Photon-transfer error from multiple pairs per photon

Question

A model silicon CCD pixel is illuminated at 254 nm. Each absorbed photon creates one or two electron–hole pairs, with an assumed mean η = 1.1. The electron of each pair is collected with an assumed probability p = 0.8. How does the error of a photon-transfer gain calibration respond when the exposure, the collection, the pair statistics or the wavelength is changed?

Result

Let the number N of photons absorbed in an exposure be Poisson distributed with mean n. Each photon creates K pairs, independently of N and of the other photons, with mean η and variance Fη; this defines the Fano factor F. Each pair is collected independently with probability p > 0. With ⟨ ⟩ denoting an average over exposures, the number S of collected electrons obeys

R = Var S/⟨S⟩ = 1 + p(η + F − 1).  (1)

The excess over the Poisson value is

X = R − 1 = p⟨K(K − 1)⟩/η.  (2)

Take the readout to be linear and noiseless, with no dark charge, so that the output is D = S/g, where g is the gain in electrons per digital number. The photon-transfer estimate of g is g′ = ⟨D⟩/Var D. Its relative error is

δ = g′/g − 1 = −X/(1 + X).  (3)

Thus g is underestimated whenever some photons create more than one pair, and |δ| grows with X. For one or two pairs per photon,

F = (η − 1)(2 − η)/η,  X = 2p(η − 1)/η.  (4)

Proof

Let M be the number of electrons collected from one photon. For given K it is binomial, with mean pK and variance p(1 − p)K. Averaging over K, with ⟨K²⟩ = Fη + η², gives

⟨M⟩ = pη,  ⟨M²⟩ = p(1 − p)η + p²(Fη + η²).

For given N, the signal is a sum of N independent copies of M. Hence ⟨S⟩ = n⟨M⟩, and the law of total variance with Var N = n gives Var S = n Var M + n⟨M⟩² = n⟨M²⟩. Therefore

R = ⟨M²⟩/⟨M⟩.  (5)

Inserting the two moments yields (1), and ⟨K(K − 1)⟩ = η(η + F − 1) turns it into (2). Since ⟨D⟩ = ⟨S⟩/g and Var D = Var S/g², the estimate is g′ = g/R, which is (3). If K is 1 or 2, the probability of two pairs is η − 1. Then Var K = (η − 1)(2 − η) and ⟨K(K − 1)⟩ = 2(η − 1), which give (4).

Predictions by reasoning

Each change starts from the pixel of the question, and n is held fixed except in (a). We assume that every absorbed photon creates at least one pair and that each pair takes at least the band gap Eg from the photon's energy. The compiled value for silicon at 300 K is Eg = 1.12 eV (Wing 2021).

(a) The exposure is doubled. Mean and variance are both proportional to n, so X and δ do not change.

(b) The collection probability is halved. The excess variance, Var S − ⟨S⟩ = np²⟨K(K − 1)⟩, requires two electrons from the same photon to be collected and scales as p², while the mean scales as p. So X is halved. The error |δ| falls but stays above half its former value, because the denominator in (3) falls too.

(c) The fraction of two-pair photons is doubled, so that the mean yield becomes 2η − 1 = 1.20. The excess variance doubles, but the mean signal also rises. So X grows by the factor 2η/(2η − 1), which is less than 2, and |δ| grows.

(d) The photons create one or three pairs, at unchanged η. The photon energy hc/λ = 4.88 eV exceeds 3Eg, so this is allowed. Three-pair photons have probability (η − 1)/2 and each contributes K(K − 1) = 6. Thus ⟨K(K − 1)⟩ = 3(η − 1) and F = (η − 1)(3 − η)/η. The excess X grows by the factor 3/2, and |δ| grows at unchanged mean signal.

(e) The pairs of one photon are collected together, with probability p, or lost together. Equation (5) still holds, now with ⟨M⟩ = pη and ⟨M²⟩ = p⟨K²⟩, so R = η + F. Losses no longer split two-electron events into single electrons. The excess X grows by the factor 1/p, and |δ| grows at unchanged mean signal.

(f) The wavelength is raised to 650 nm. The photon energy, 1.91 eV, lies between Eg and 2Eg, so K = 1, η = 1 and F = 0. Both X and δ vanish for any p.

Calculation

Equations (1) and (3), with R = η + F in case (e), give the following values for the model.

Starting point: F = 0.0818, R = 1.145, δ = -12.7 %.
(a) Doubled exposure: R = 1.145, δ = -12.7 %.
(b) p = 0.40: R = 1.073, δ = -6.8 %.
(c) Doubled two-pair fraction: F = 0.133, R = 1.267, δ = -21.1 %.
(d) One or three pairs: F = 0.173, R = 1.218, δ = -17.9 %.
(e) Joint collection: R = 1.182, δ = -15.4 %.
(f) Longer wavelength: R = 1, δ = 0.

Relative to the starting point, X is multiplied by 0.50 in (b), 1.83 in (c), 1.50 in (d) and 1.25 in (e), as predicted.

The collection probability $p$ is varied in the plot of the error δ, with the mean yield held at η = 1.1, or at 1.20 in case (c); the starting point and case (b) lie on the curve for one or two pairs, at $p$ = 0.8 and 0.40. When the pairs are collected independently, |δ| grows with $p$ and vanishes as $p$ → 0, and it is larger in (c) and (d) than for the original pair statistics. With joint collection (e), δ stays at -15.4 % for every $p$, a value that the original pixel reaches only at $p$ = 1.

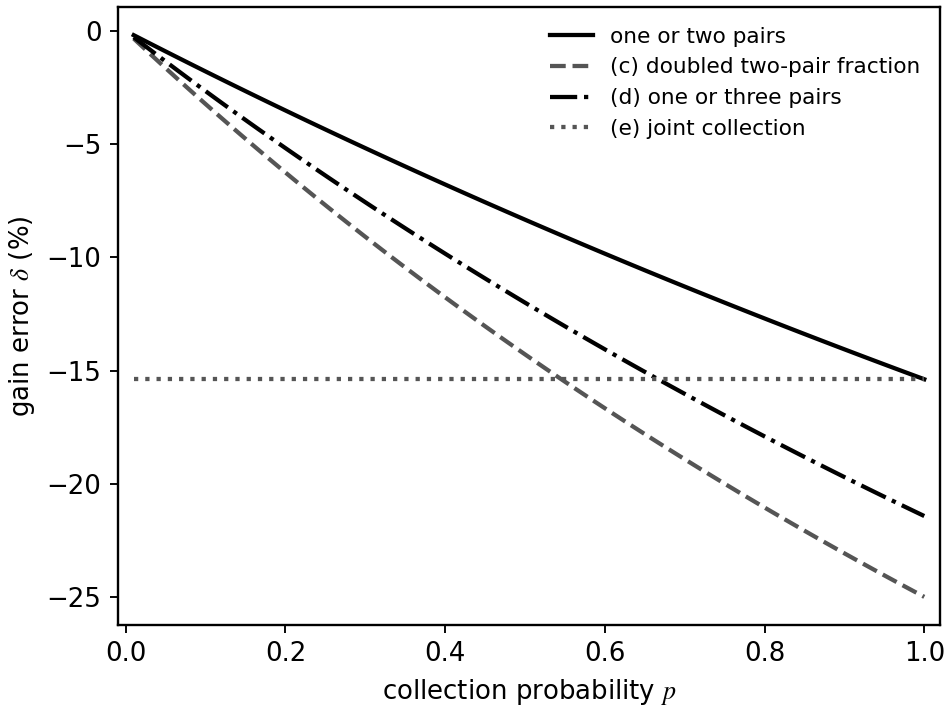

If g is the same at both wavelengths, the estimate g′ of case (f) divided by the estimate at 254 nm equals R. Reading this ratio as the pair yield η makes, by (4), the error

R − η = (η − 1)(2p/η − 1).

This error changes sign at p = η/2 = 0.55. The yield is overestimated by 0.0455 at the starting point and underestimated by 0.0273 in case (b).